Lévêque deposition on a wafer in shear flow: limits and scaling

Problem. Alumina spheres of diameter 2a = 40 nm flow over silicon nitride at pH 7 and wall shear rate G = 20 s⁻¹. Find the deposition flux J, its limiting forms and their crossovers.

Premises. The liquid fills y > 0 and moves along x with velocity Gy. The particles are dilute, follow the flow, feel no force and have the constant diffusivity D = k_BT/(6πμa), with μ the viscosity. The wall collects for x > 0. In the steady state, with streamwise diffusion dropped, the concentration C of particle centres obeys

Gy ∂C/∂x = D ∂²C/∂y²,

with C = c at x = 0 and as y → ∞, and J = D ∂C/∂y = kC at y = a. Materials and pH enter through the capture velocity k; a perfect sink has k → ∞.

1. Dimensional analysis

Balancing Gδ/x against D/δ² gives the layer thickness, defined as δ = (9Dx/G)^(1/3). The six quantities J/c, x, G, D, k and a contain two dimensions, so Jx/(Dc) depends on three groups:

Pe = Gx²/D, K = Γ(4/3)kδ/D, ε = a/δ.

Without streamwise diffusion x and y scale separately, so Jδ/(Dc) depends on K and ε alone.

2. Lévêque limit: K → ∞, ε → 0

With ξ = y/δ the equation becomes C″ + 3ξ²C′ = 0. Hence C′ ∝ exp(−ξ³), whose integral from 0 to ∞ is Γ(4/3), and

J₀(x) = Dc [G/(9Dx)]^(1/3)/Γ(4/3).

Thus K = kc/J₀. Averaging x^(−1/3) over a length L gives the mean flux (3/2)J₀(L). Since D ∝ 1/a,

J₀ ∝ c G^(1/3) x^(−1/3) a^(−2/3).

3. General K and ε

Laplace transformation in x gives DĈ″ = Gy(sĈ − c), solved by Ĉ = c/s − A Ai(qy), with q = (Gs/D)^(1/3) and Ai the Airy function. The wall condition fixes A:

Ĵ = (c/s)/[1/k + 1/(Dq f(qa))], f(w) = −Ai′(w)/Ai(w).

Airy's equation implies f′ = f² − w, so

f ≈ f₀ + f₀²w for w ≪ 1, with f₀ = 3^(1/3)Γ(2/3)/Γ(1/3),
f ≈ √w + 1/(4w) for w ≫ 1.

Each power s^(−p) inverts to x^(p−1)/Γ(p).

4. Slow and fast capture (ε → 0)

With m = f₀D^(2/3)G^(1/3), the transform is Ĵ = kc/[s + (k/m)s^(2/3)]. Expansion in k gives

J = kc Σ (−z)ⁿ/Γ(1 + n/3), z = K/Γ(2/3),

summed over n ≥ 0. Its first two terms, and the expansion of Ĵ in 1/k, give

K ≪ 1: J ≈ kc [1 − (3√3/(2π))K],
K ≫ 1: J ≈ J₀ [1 − Γ(2/3)²/(Γ(1/3)K)].

The asymptotes kc and J₀ cross at K = 1, where J = 0.531 J₀. At fixed k, K ∝ a^(2/3)(x/G)^(1/3), so short distances and strong shear favour capture control. If K is evaluated at length L and shear rate G, the crossover lies at x = L/K³ for that shear rate, or at shear rate GK³ for that length.

5. Small and large particles (k → ∞)

Here Ĵ = cDq f(qa)/s, and the two expansions of f give

ε ≪ 1: J ≈ J₀ [1 + 3(Γ(2/3)/Γ(1/3))² ε],
ε ≫ 1: J ≈ c [aDG/(πx)]^(1/2) [1 + (√π/12) ε^(−3/2)].

Because aD is independent of a, the a^(−2/3) law ends in a plateau. The plateau equals 3Γ(4/3)(ε/π)^(1/2) J₀, so the asymptotes cross at

ε* = π/[9Γ(4/3)²] = 0.438.

Since ε ∝ a^(4/3)(G/x)^(1/3), the crossover radius is a* = a(ε*/ε)^(3/4).

6. Leading edge and start-up (point particles, perfect sink)

The dropped term D ∂²C/∂x², relative to the retained diffusion term, scales as (δ/x)² = (9/Pe)^(2/3). This reaches unity at x = 3ℓ, where ℓ = (D/G)^(1/2).

Within a distance r ≪ ℓ of the edge, Laplace's equation governs. With a reflecting wall upstream, its leading solution is C ∝ c(r/ℓ)^(1/2) sin(θ/2), in polar coordinates about the edge with θ = 0 on the collector. Hence J ∝ Dc/(ℓx)^(1/2) there.

If the sink is switched on at t = 0, the profile far from the edge is C = c erf[y/(2√(Dt))]. Being independent of x, it solves the time-dependent equation for any G. Its flux c[D/(πt)]^(1/2) falls to J₀ at

t* = Γ(4/3)²δ²/(πD) ∝ (x/G)^(2/3) a^(1/3).

The Lévêque law therefore requires K ≫ 1, ε ≪ 1, Pe ≫ 1 and t ≫ t*.

7. Numbers

Assume T = 298 K, μ = 0.001 Pa s, c = 1.0 × 10⁶ cm⁻³ and a collecting length L = 10 mm. The results belong to this model. At x = L:

D = 1.09 × 10⁻¹¹ m²/s
δ = 36.6 µm
J₀ = 33.4 cm⁻² s⁻¹, with mean 50.1 cm⁻² s⁻¹ over L
Pe = 1.83 × 10⁸, with 3ℓ = 2.22 µm
ε = 5.46 × 10⁻⁴, with a* = 3.01 µm
t* = 31.2 s

For a perfect sink, finite size raises the flux by the fraction 4.19 × 10⁻⁴. For every x > 3ℓ, ε stays below a/(3ℓ) = 0.00902, so these particles do not reach the plateau within the thin-layer range.

Two assumed capture velocities represent the surface at pH 7.

Fast capture, k = 3.0 µm/s: K = 8.99, and the two-term form gives J = 0.92 J₀. The crossover lies at x = 13.8 µm, or at a shear rate of 1.45 × 10⁴ s⁻¹. Transport controls the flux at L.

Slow capture, k = 0.030 µm/s: K = 0.0899, and the two-term form gives J = 0.93 kc = 2.8 cm⁻² s⁻¹. The crossover lies at x = 13.8 m, or at a shear rate of 0.0145 s⁻¹. Capture controls the flux over the whole length L.

The flux rises along the capture limit kc and levels off at the Lévêque value J₀, with the slow and fast cases at x = L lying on opposite sides of a broad crossover. The plot shows the full solution for ε → 0 as J/J₀ against K, a single curve for all k, x and G. It falls furthest below the asymptotes, in relative terms, at their crossing K = 1, where J = 0.531 J₀.

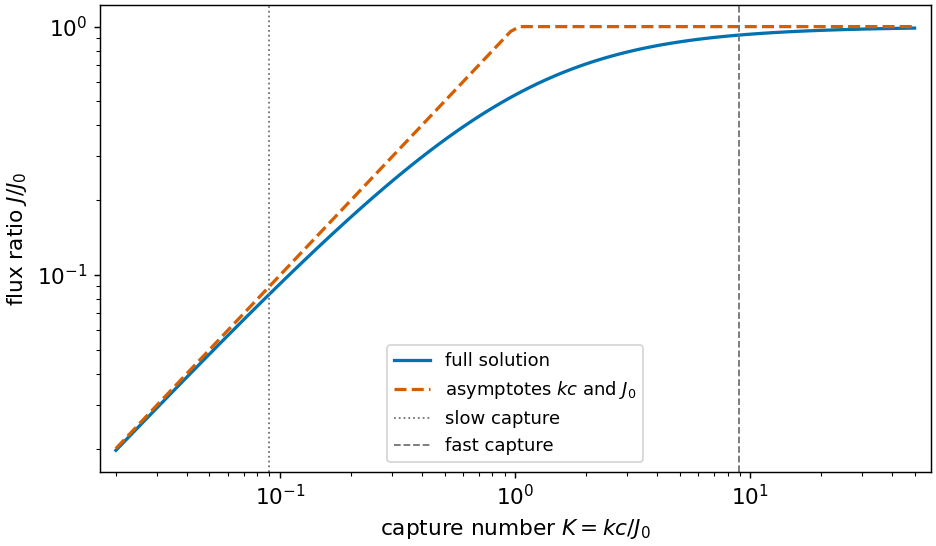

